# Point contact between Laughlin edges: renormalisation and weak–strong duality

**Problem.** A Hall bar at filling factor $\nu=1/m$, with $m$ a positive odd integer, is constricted at one point.

(a) Construct the tunnelling operators of the open and of the pinched contact.
(b) Reduce both cases to one action for a single variable.
(c) Derive the flow of the two tunnelling amplitudes.
(d) Find the temperature dependence of the linear conductance in both limits.
(e) Show that instantons map strong quasiparticle backscattering onto weak electron tunnelling, with $\nu\to1/\nu$.
(f) Evaluate the results for $\nu=1/5$.

## Premises and conventions

We set $\hbar=k_B=1$, so that $h=2\pi$, and restore $h$ in the conductances. The charge of an electron is $e$, and $\mathrm e$ is the base of the exponential.

**P1. Edges.** Each edge is one chiral boson mode of speed $v$ and length $\mathcal L\to\infty$. For the right-moving edge R (upper sign) and the left-moving edge L (lower sign), the field and the number density are

$$\phi_{R,L}(x)=\sum_{k>0}\sqrt{\frac{2\pi\nu}{k\mathcal L}}\left(b_{k;R,L}\,\mathrm e^{\pm ikx}+\text{h.c.}\right),\qquad \rho_{R,L}=\pm\frac{\partial_x\phi_{R,L}}{2\pi},$$

where the $b_k$ are independent boson annihilation operators. A uniform density adds to $\phi$ a term linear in $x$. The Hamiltonian is

$$H_0=\frac{\pi v}{\nu}\int dx\,\left(\rho_R^2+\rho_L^2\right),$$

which gives the mode $k$ the energy $vk$. The edges do not interact away from the contact.

**P2. Contact.** The contact is a point at $x=0$. In the *open* contact the Hall fluid is continuous, and single quasiparticles tunnel across it between R and L. In the *pinched* contact the fluid is cut into two parts, 1 and 2, each bounded by an edge obeying P1, and single electrons tunnel across the gap. The factors that shift the total edge charges (Klein factors) are unitary and commute with the $b_k$. They cancel between a transfer and its reverse and are left implicit.

**P3. Reservoirs.** The two incoming edges are in equilibrium with reservoirs at temperature $T$, whose chemical potentials differ by $eV$. The conductance $G$ is the current between the reservoirs divided by $V$, for $V\to0$.

**P4. Cutoff.** The propagator at the contact is cut off by a factor $\mathrm e^{-|\omega|/\Lambda}$, with $T\ll\Lambda$ and $|eV|\ll\Lambda$.

A fifth premise, on instantons, is stated in part (e).

## (a) Tunnelling operators

Replacing $\sum_k$ by $(\mathcal L/2\pi)\int dk$ in P1 gives

$$[\phi_R(x),\phi_R(x')]=2i\nu\int_0^\infty\frac{dk}{k}\,\sin k(x-x')=i\pi\nu\,\mathrm{sgn}(x-x'),$$

and the opposite sign on L. Differentiation with respect to $x$ yields $[\rho(x),\phi(x')]=i\nu\,\delta(x-x')$ on either edge. Since this commutator is a number,

$$[\rho(x),\mathrm e^{-ia\phi(x')}]=a\nu\,\delta(x-x')\,\mathrm e^{-ia\phi(x')}.$$

The operator $\mathrm e^{-ia\phi}$ therefore creates the charge $a\nu e$. For $a=1$ it creates a quasiparticle of charge $\nu e$. For $a=1/\nu$ it creates the charge $e$, and by the Baker–Hausdorff formula two such operators at different points exchange with the factor $\mathrm e^{\mp i\pi/\nu}=-1$, because $m$ is odd. This is the electron operator.

A transfer removes a particle from one edge and creates it on the other. Adding the reverse process, and absorbing the phase of the amplitude into the fields, gives

$$H_b=-\Gamma_b\Lambda\cos\theta,\qquad \theta=\phi_R(0)-\phi_L(0)\qquad\text{(open)},$$

$$H_e=-\Gamma_e\Lambda\cos\tilde\theta,\qquad \tilde\theta=\frac{\phi_1(0)-\phi_2(0)}{\nu}\qquad\text{(pinched)}.\tag{1}$$

The factor $\Lambda$ makes $\Gamma_b$ and $\Gamma_e$ dimensionless.

An edge at chemical potential $\mu$ minimises $(\pi v/\nu)\rho^2-\mu\rho$. It has the density $\rho=\nu\mu/2\pi v$ and carries the current $ev\rho=\nu e\mu/2\pi$. The difference of the two edge currents gives the conductance of the open bar at $\Gamma_b=0$:

$$G_0=\frac{\nu e^2}{h}.$$

The pinched bar at $\Gamma_e=0$ carries no current.

## (b) One action for both limits

The theory defined by $H_0$ is Gaussian, and the perturbation (1) involves the fields at $x=0$ alone. Every term of its perturbation series is therefore fixed by the two-point function at that point.

Let $\tau$ be imaginary time and $\omega_n=2\pi nT$. A mode of energy $\epsilon=vk$ and Bose occupation $n_B$ contributes $(1+n_B)\mathrm e^{-\epsilon\tau}+n_B\mathrm e^{\epsilon\tau}$ to the time-ordered correlator for $0<\tau<1/T$. Multiplying by $\mathrm e^{i\omega_n\tau}$ and integrating over this interval gives $2\epsilon/(\omega_n^2+\epsilon^2)$. The propagator of one edge at $x=0$ is the sum over modes,

$$\nu\int_0^\infty\frac{dk}{k}\,\frac{2vk}{\omega_n^2+v^2k^2}=\frac{\pi\nu}{|\omega_n|}.$$

The two edges are independent, so their propagators add. The variable $\theta$ has the propagator $2\pi\nu/|\omega_n|$. The variable $\tilde\theta$ has an extra factor $1/\nu^2$, which gives $2\pi/(\nu|\omega_n|)$. Writing $\theta$ for either variable and including P4, we have

$$D(\omega_n)=\frac{2\pi g}{|\omega_n|}\,\mathrm e^{-|\omega_n|/\Lambda}.$$

The parameter $g$, the coupling $\Gamma$ and the charge $q$ of one transfer are:

| Contact | $g$ | $\Gamma$ | $q$ |
|---|---|---|---|
| open | $\nu$ | $\Gamma_b$ | $\nu e$ |
| pinched | $1/\nu$ | $\Gamma_e$ | $e$ |

In both rows $q^2=g\nu e^2$. With $\theta(\tau)=T\sum_n\theta_n\mathrm e^{-i\omega_n\tau}$, the action that has this propagator and the perturbation (1) is

$$S=S_0-\Gamma\Lambda\int_0^{1/T}d\tau\,\cos\theta,\qquad S_0=\frac{T}{4\pi g}\sum_n|\omega_n|\,\mathrm e^{|\omega_n|/\Lambda}\,|\theta_n|^2.\tag{2}$$

The fluctuation of $\theta$ under $S_0$ is

$$\tfrac12\left\langle[\theta(\tau)-\theta(0)]^2\right\rangle=T\sum_{n\ne0}D(\omega_n)(1-\cos\omega_n\tau)=g\,W(\tau),$$

$$W(\tau)=2\sum_{n\ge1}\frac{1-\cos\omega_n\tau}{n}\,\mathrm e^{-\omega_n/\Lambda}.\tag{3}$$

Put $r=\mathrm e^{-2\pi T/\Lambda}$ and use $\sum_{n\ge1}r^n\cos(n\alpha)/n=-\tfrac12\ln(1-2r\cos\alpha+r^2)$, once with $\alpha=0$ and once with $\alpha=2\pi T\tau$. This gives

$$W(\tau)=\ln\frac{1-2r\cos2\pi T\tau+r^2}{(1-r)^2}=\ln\left[1+\frac{\sin^2\pi T\tau}{\sinh^2(\pi T/\Lambda)}\right].$$

A Gaussian variable $X$ of zero mean obeys $\langle\mathrm e^{iX}\rangle=\mathrm e^{-\langle X^2\rangle/2}$. For $T\ll\Lambda$, and for $\tau$ much farther than $1/\Lambda$ from both ends of the interval, the correlator of the tunnelling operator is thus

$$C(\tau)=\left\langle\mathrm e^{-i\theta(\tau)}\mathrm e^{i\theta(0)}\right\rangle=\mathrm e^{-gW(\tau)}\simeq\left[\frac{\pi T}{\Lambda\sin\pi T\tau}\right]^{2g}.\tag{4}$$

At $T=0$ this becomes $(\Lambda\tau)^{-2g}$, so the operator $\mathrm e^{i\theta}$ has the scaling dimension $g$.

## (c) Flow of the amplitudes

Lower the cutoff from $\Lambda$ to $\Lambda'=\Lambda\mathrm e^{-\ell}$, with $\Lambda'\gg T$ so that frequency sums become integrals. Write $\theta=\theta_<+\theta_>$ as a sum of independent Gaussian fields. The slow field $\theta_<$ has the propagator $D$ with cutoff $\Lambda'$, and the fast field $\theta_>$ has the positive remainder. Frullani's integral gives the variance of the fast field:

$$\langle\theta_>^2\rangle=2g\int_0^\infty\frac{d\omega}{\omega}\left(\mathrm e^{-\omega/\Lambda}-\mathrm e^{-\omega/\Lambda'}\right)=2g\ln\frac{\Lambda}{\Lambda'}=2g\ell.$$

To first order in $\Gamma$, integrating out $\theta_>$ replaces the perturbation by its average over $\theta_>$. Since $\langle\sin\theta_>\rangle=0$,

$$\langle\cos(\theta_<+\theta_>)\rangle_>=\mathrm e^{-\langle\theta_>^2\rangle/2}\cos\theta_<=\mathrm e^{-g\ell}\cos\theta_<.$$

The action of $\theta_<$ again has the form (2), with the same $g$ and with the cutoff $\Lambda'$. Its coupling is defined by $\Gamma(\ell)\Lambda'=\Gamma\Lambda\,\mathrm e^{-g\ell}$, so that

$$\Gamma(\ell)=\Gamma\,\mathrm e^{(1-g)\ell}.\tag{5}$$

Inserting the two values of $g$ gives the flow equations, to first order in the couplings:

$$\boxed{\frac{d\Gamma_b}{d\ell}=(1-\nu)\,\Gamma_b,\qquad\frac{d\Gamma_e}{d\ell}=\left(1-\frac1\nu\right)\Gamma_e.}\tag{6}$$

For $\nu<1$, quasiparticle backscattering grows as the cutoff is lowered, and the open contact is unstable. Electron tunnelling decreases, and the pinched contact is stable. For $\nu=1$ both right-hand sides vanish.

The same average multiplies a harmonic $\cos p\theta$, which transfers $p$ particles at once, by $\mathrm e^{-p^2g\ell}$. Its coupling has the growth rate $1-p^2g$. The single transfer kept in P2 has the largest growth rate of all harmonics in both limits.

## (d) Current and conductance

Each of the operators $\mathrm e^{\pm i\theta}$ enters (1) with an amplitude of magnitude $\Gamma\Lambda/2$. By P3, a transfer of the charge $q$ from the higher to the lower chemical potential gives the energy $\omega=qV$ to the edge modes, and the reverse transfer takes this energy from them. Fermi's golden rule gives the two rates to second order in $\Gamma$:

$$w_\pm=\left(\frac{\Gamma\Lambda}{2}\right)^2P(\pm\omega),\qquad P(\omega)=\int_{-\infty}^{\infty}dt\,\mathrm e^{i\omega t}\,C(\tau=it).$$

A thermal correlator is analytic in the strip $0<\mathrm{Re}\,\tau<1/T$, and (4) decays as $\mathrm e^{-2\pi gT|t|}$ at large $|t|$. We may therefore move the contour to the middle of the strip by putting $t=u-i/2T$ with $u$ real. There the last form of (4) applies, and $\sin\pi T\tau=\cosh\pi Tu$. Hence

$$P(\omega)=\mathrm e^{\omega/2T}\left(\frac{\pi T}{\Lambda}\right)^{2g}\int_{-\infty}^{\infty}\frac{\mathrm e^{i\omega u}\,du}{\cosh^{2g}\pi Tu}.$$

Substitute $\xi=1/(1+\mathrm e^{-2\pi Tu})$ and define $y=\omega/2\pi T$. Then

$$\cosh^{-2}\pi Tu=4\xi(1-\xi),\qquad \mathrm e^{i\omega u}=\left(\frac{\xi}{1-\xi}\right)^{iy},\qquad du=\frac{d\xi}{2\pi T\,\xi(1-\xi)}.$$

The integral becomes $(4^g/2\pi T)\,B(g+iy,g-iy)$, where $B(a,b)=\int_0^1\xi^{a-1}(1-\xi)^{b-1}d\xi$ is Euler's beta function. Thus

$$P(\omega)=\frac1\Lambda\left(\frac{2\pi T}{\Lambda}\right)^{2g-1}\mathrm e^{\omega/2T}\,B(g+iy,g-iy).\tag{7}$$

The beta function is even in $y$, so the rates obey detailed balance, $w_+/w_-=\mathrm e^{\omega/T}$. The tunnelling current $I_t=q(w_+-w_-)$ is

$$I_t=\frac{q\,\Gamma^2\Lambda}{2}\left(\frac{2\pi T}{\Lambda}\right)^{2g-1}\sinh\left(\frac{qV}{2T}\right)B(g+iy,g-iy).$$

For $|qV|\ll T$, replace the hyperbolic sine by its argument and set $y=0$:

$$\frac{I_t}{V}=\frac{\pi}{2}\,q^2\,\Gamma^2B(g,g)\left(\frac{2\pi T}{\Lambda}\right)^{2g-2}.$$

Restoring the factor $1/\hbar=2\pi/h$ and using $q^2=g\nu e^2$ gives $I_t/V=G_0F(g,\Gamma)$, with

$$F(g,\Gamma)=\pi^2g\,B(g,g)\,\Gamma^2\left(\frac{2\pi T}{\Lambda}\right)^{2g-2}.\tag{8}$$

In the open contact, $I_t$ flows from one edge into the counterpropagating edge, which returns it to the reservoir it came from. It is therefore subtracted from $G_0V$, and $G=G_0-\delta G$. In the pinched contact, $I_t$ is the whole current between the reservoirs. The results are

$$\boxed{\frac{\delta G}{G_0}=F(\nu,\Gamma_b)\propto T^{2\nu-2}\quad\text{(open)},\qquad\frac{G}{G_0}=F\!\left(\frac1\nu,\Gamma_e\right)\propto T^{2/\nu-2}\quad\text{(pinched)}.}\tag{9}$$

They rest on P1–P4, on $|qV|\ll T$, and on lowest-order perturbation theory, for which we require $\Gamma\ll1$ and $F\ll1$.

To compare with the flow, evaluate (5) at $\ell_T=\ln(\Lambda/2\pi T)$. Equation (8) then reads

$$F=\pi^2g\,B(g,g)\,\Gamma(\ell_T)^2.$$

The whole temperature dependence is that of the squared running coupling at the thermal scale. For $\nu=1$, where $B(1,1)=1$, it reduces to the constant $F=\pi^2\Gamma^2$.

For $\nu<1$, the open-contact result can be written as

$$\frac{\delta G}{G_0}=\left(\frac{T_*}{T}\right)^{2-2\nu},\qquad T_*=\frac{\Lambda}{2\pi}\left[\pi^2\nu\,B(\nu,\nu)\,\Gamma_b^2\right]^{1/(2-2\nu)}.\tag{10}$$

The requirement $F\ll1$ thus restricts this result to temperatures well above $T_*$.

## (e) Instantons and duality

We expand the partition function of (2) at weak and at strong coupling, and compare the two series.

**Weak coupling.** Write $\cos\theta=\tfrac12\sum_{s=\pm1}\mathrm e^{is\theta}$ and expand in $\Gamma$. The term of order $N$ contains the average of $\exp[i\sum_js_j\theta(\tau_j)]$. The uniform component of $\theta$ does not appear in $S_0$, so its integral removes all terms except those with $\sum_js_j=0$. For these neutral terms, with $\tau_{ij}=\tau_i-\tau_j$,

$$\Big\langle\Big[\sum_js_j\theta(\tau_j)\Big]^2\Big\rangle=-\sum_{i<j}s_is_j\left\langle[\theta(\tau_i)-\theta(\tau_j)]^2\right\rangle=-2g\sum_{i<j}s_is_jW(\tau_{ij}).$$

The Gaussian average then gives

$$Z\propto\sum_{N}\frac{1}{N!}\left(\frac{\Gamma\Lambda}{2}\right)^N\sum_{\substack{s_j=\pm1\\ \text{neutral}}}\int d\tau_1\cdots d\tau_N\,\exp\Big[g\sum_{i<j}s_is_jW(\tau_{ij})\Big].\tag{11}$$

This is a gas of unit charges on the imaginary-time circle, with fugacity $\Gamma\Lambda/2$ and an interaction of strength $g$. Each charge is one tunnelling event.

**Strong coupling.** For $\Gamma\gg1$ the cosine confines $\theta$ near its minima, the integer multiples of $2\pi$. A step from one minimum to a neighbouring one is an instanton.

**P5. Dilute instantons.** The strong-coupling partition function is a sum over paths made of steps of $\pm2\pi$ with a fixed smooth profile of width $\tau_0\ll1/T$. The steps are much farther apart than $\tau_0$ and $1/\Lambda$. The cosine term and the fluctuations about the path contribute one constant factor per step, and the resulting fugacity is much smaller than $\Lambda$.

Such a path has

$$\frac{d\theta}{d\tau}=2\pi\sum_{j=1}^Ns_j\,f(\tau-\tau_j),\qquad s_j=\pm1,$$

where the profile $f$ has unit integral, so that its Fourier transform obeys $\hat f(0)=1$. The periodicity of $\theta$ requires $\sum_js_j=0$. For $n\neq0$ the Fourier components are

$$\theta_n=\frac{2\pi i\,\hat f(\omega_n)}{\omega_n}\sum_js_j\,\mathrm e^{i\omega_n\tau_j}.$$

Insert these in $S_0$, combine $n$ with $-n$, and define $K(\omega)=|\hat f(\omega)|^2\,\mathrm e^{|\omega|/\Lambda}$:

$$S_0=\frac{T}{4\pi g}\cdot2\sum_{n\ge1}\frac{4\pi^2K(\omega_n)}{\omega_n}\Big|\sum_js_j\mathrm e^{i\omega_n\tau_j}\Big|^2=\frac1g\sum_{n\ge1}\frac{K(\omega_n)}{n}\Big|\sum_js_j\mathrm e^{i\omega_n\tau_j}\Big|^2.$$

Neutrality implies $\sum_{i<j}s_is_j=-N/2$, and therefore

$$\Big|\sum_js_j\mathrm e^{i\omega_n\tau_j}\Big|^2=N+2\sum_{i<j}s_is_j\cos\omega_n\tau_{ij}=-2\sum_{i<j}s_is_j\,(1-\cos\omega_n\tau_{ij}).$$

It follows that

$$S_0=-\frac1g\sum_{i<j}s_is_j\,W_K(\tau_{ij}),$$

where $W_K$ is the sum (3) with $K(\omega_n)$ in place of $\mathrm e^{-\omega_n/\Lambda}$.

We take the profile smooth enough for $[K(\omega)-\mathrm e^{-\omega/\Lambda}]/\omega$ to be integrable; its numerator vanishes at $\omega=0$. At the low temperatures of P4 and P5, the difference $W_K-W$ is an integral over $\omega$. Its cosine part tends to zero at large separation by the Riemann–Lebesgue lemma, which leaves the constant

$$W_K-W\to c=2\int_0^\infty\frac{d\omega}{\omega}\left[K(\omega)-\mathrm e^{-\omega/\Lambda}\right].$$

This constant adds $Nc/2g$ to $S_0$, a fixed amount per instanton. The profile therefore affects the fugacity and leaves the long-range interaction unchanged.

Collect all constant factors per instanton into a fugacity $z$, and define $\tilde\Gamma=2z/\Lambda$. Integrating over the positions, with a factor $1/N!$ for their permutations, gives

$$Z\propto\sum_{N}\frac{1}{N!}\left(\frac{\tilde\Gamma\Lambda}{2}\right)^N\sum_{\substack{s_j=\pm1\\ \text{neutral}}}\int d\tau_1\cdots d\tau_N\,\exp\Big[\frac1g\sum_{i<j}s_is_jW(\tau_{ij})\Big].\tag{12}$$

The series (12) is the series (11) with $g$ replaced by $1/g$ and $\Gamma$ by $\tilde\Gamma$. Under P5,

$$\boxed{(g,\ \Gamma\gg1)\quad\longleftrightarrow\quad(1/g,\ \tilde\Gamma\ll1).}\tag{13}$$

The inversion arises because (11) involves the propagator of $\theta$, proportional to $g$, while (12) involves its action, proportional to $1/g$. Applying the map twice returns the original $g$.

**Charge of an instanton.** Take $g=\nu$, so that $\theta=\phi_R(0)-\phi_L(0)$. The total density is $\rho_R+\rho_L=\partial_x(\phi_R-\phi_L)/2\pi$. Backscattering moves charge between the edges at the same $x$, so this density obeys the continuity equation. The current through the contact in real time is then

$$I=-\frac{e}{2\pi}\,\frac{d\theta}{dt}.$$

While $\theta$ rests in a minimum, no charge passes, as in the pinched contact at $\Gamma_e=0$. A step of $2\pi$ carries one electron from one side to the other.

The instantons of strong backscattering thus have the interaction strength $1/\nu$ and the charge $e$, which are the entries of the second row of the table in (b). Strong quasiparticle backscattering is weak electron tunnelling with $\Gamma_e=\tilde\Gamma$. Accordingly, the substitution $\nu\to1/\nu$, $\Gamma_b\to\Gamma_e$ turns the first flow equation in (6) into the second. In (9) it turns the reflected fraction $\delta G/G_0$ into the transmitted fraction $G/G_0$.

## (f) Numerical illustration: $\nu=1/5$

The two values of $g$ are $1/5$ and $5$. Equations (6) and (9) become

$$\frac{d\Gamma_b}{d\ell}=\frac45\,\Gamma_b,\qquad\frac{d\Gamma_e}{d\ell}=-4\,\Gamma_e,$$

$$\frac{\delta G}{G_0}=A_b\,\Gamma_b^2\left(\frac{2\pi T}{\Lambda}\right)^{-8/5},\qquad\frac{G}{G_0}=A_e\,\Gamma_e^2\left(\frac{2\pi T}{\Lambda}\right)^{8}.$$

The coefficients are $A_b=(\pi^2/5)\,B(1/5,1/5)$ = 18.8 and $A_e=5\pi^2B(5,5)$ = 0.0783. The conductance without backscattering is $G_0=e^2/5h$ = 7.75 × 10⁻⁶ S.

Take a model contact with an assumed cutoff $\Lambda/k_B$ = 5 K. Consider two separate settings of it: an open one with an assumed $\Gamma_b$ = 0.003, and a pinched one with an assumed $\Gamma_e$ = 0.1. Equations (5) and (8) give the following values for the model.

| $T$ (mK) | $2\pi T/\Lambda$ | $\Gamma_b(\ell_T)$ | $\delta G/G_0$, open | $\Gamma_e(\ell_T)$ | $G/G_0$, pinched |
|---|---|---|---|---|---|
| 25 | 0.0314 | 0.0478 | 0.0428 | 9.74 × 10⁻⁸ | 7.43 × 10⁻¹⁶ |
| 50 | 0.0628 | 0.0275 | 0.0141 | 1.56 × 10⁻⁶ | 1.90 × 10⁻¹³ |
| 100 | 0.126 | 0.0158 | 0.00466 | 2.49 × 10⁻⁵ | 4.87 × 10⁻¹¹ |

For the open setting, (10) gives $T_*$ = 3.49 mK, below all three temperatures. The larger of the two couplings is 0.1, the largest value of $F$ in the table is 0.0428 and the largest value of $T/\Lambda$ is 0.0200, so the conditions $\Gamma\ll1$, $F\ll1$ and $T\ll\Lambda$ are met.

Halving the temperature multiplies the backscattering correction of the open contact by $2^{8/5}$ = 3.03, and divides the conductance of the pinched contact by $2^8$ = 256. In both settings the conductance falls on cooling, with the exponents $-8/5$ for $\delta G$ and $8$ for $G$ related by $\nu\to1/\nu$.

How differently do the two settings respond to cooling? The plot shows the two fractions (9) on a logarithmic scale against a linear temperature axis, for $\nu=1/5$, $\Lambda/k_B$ = 5 K, $\Gamma_b$ = 0.003 and $\Gamma_e$ = 0.1, with the tabulated values as points. As $T$ falls, the reflected fraction of the open contact grows but remains small over this range, while the transmitted fraction of the pinched contact drops by many orders of magnitude.

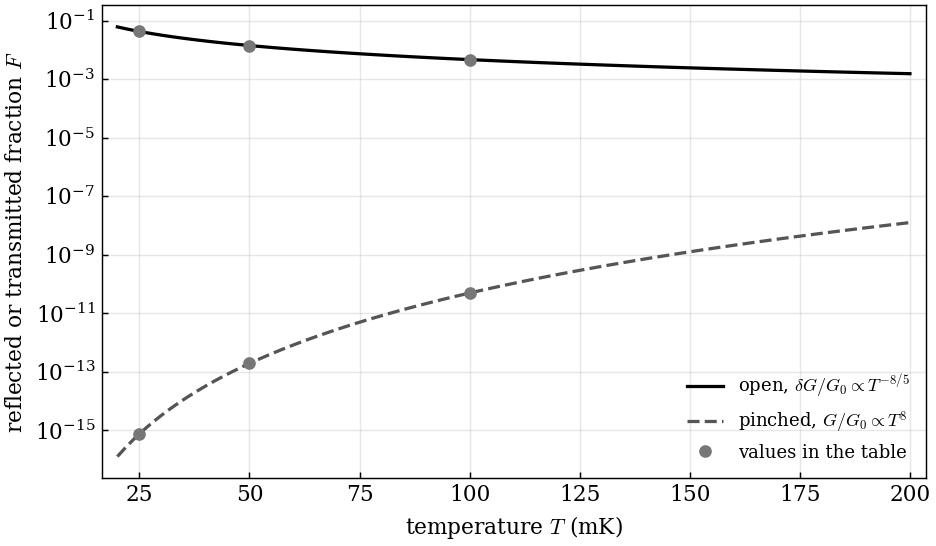

